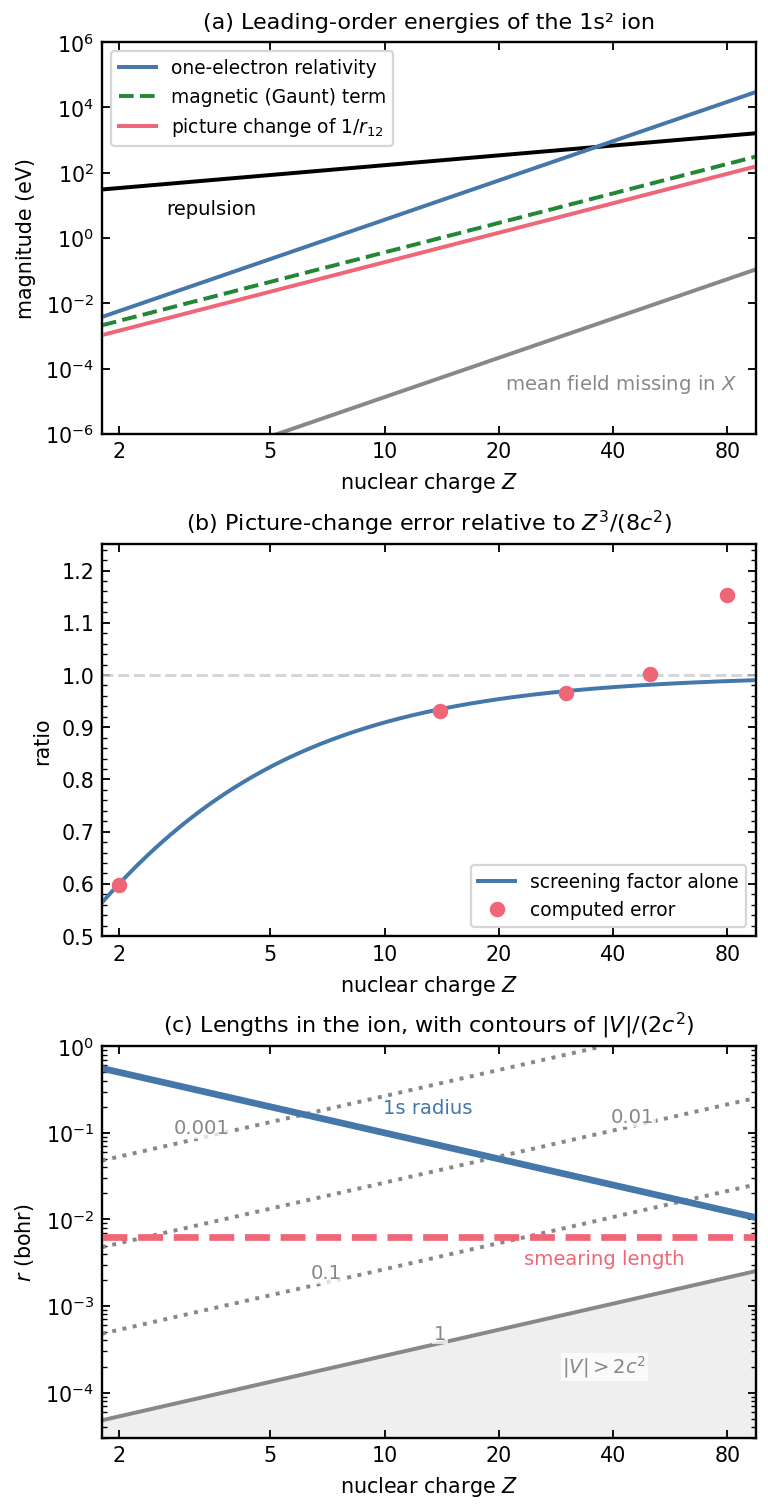

A mean-field calculation treats two-electron 1s² ions with a point nucleus. Each electron's relativistic motion in the nuclear field is included through a two-component transformation (X2C). Three things are left out:

- **Picture change:** the repulsion $1/r_{12}$ was not transformed along with the orbitals. This makes the energy too high.
- **Magnetic (Gaunt) term:** the magnetic interaction between the electrons is missing. This makes the energy too low.
- **Mean field in $X$:** the operator $X$, which ties the small component of each orbital to the large one, was built from the nuclear field alone.

You need energies within $10^{-2}$ eV of the mean-field result that includes all three, for every ion from $Z = 10$ to $Z = 40$. Using panel (a), which is the least you must repair?

**A.** Nothing, because the first two errors cancel.

**B.** Picture change only.

**C.** Picture change and the magnetic term.

**D.** All three.

**Answer: C.**

Follow the $10^{-2}$ eV level across panel (a) from $Z = 10$ to $Z = 40$. The red and green lines lie above it throughout, the grey line below it. The first two omissions therefore need repair, and the third can stay.

These are leading-order lines, but the margins are wide enough for the decision. In panel (b), the computed picture-change errors at $Z = 14$ and $Z = 30$ are within 10% of the leading-order estimate. Panel (c) shows why such estimates work here: at the 1s radius, the nuclear attraction $|V|$ is still less than a tenth of $2c^2$ (atomic units, $c$ the speed of light).

**Why not A?** The signs are opposite, but the sizes differ. Read green and red at $Z = 20$ and subtract: what remains is about as large as the red value itself, more than a hundred times the tolerance. The constant spacing on the logarithmic scale means that the cancellation stays equally incomplete at every $Z$.

**Why not B?** Repairing picture change removes the error that was offsetting part of the missing magnetic energy. The remaining error is then the full green value, about twice what it was before the repair. For this state, a better treatment of the repulsion alone moves the energy away from the target.

**Why not D?** The third repair is unnecessary in this range. Extend the grey line to the right until it reaches $10^{-2}$ eV: the $Z$ you find there is where this repair begins to matter at your tolerance, and it lies beyond your heaviest ion.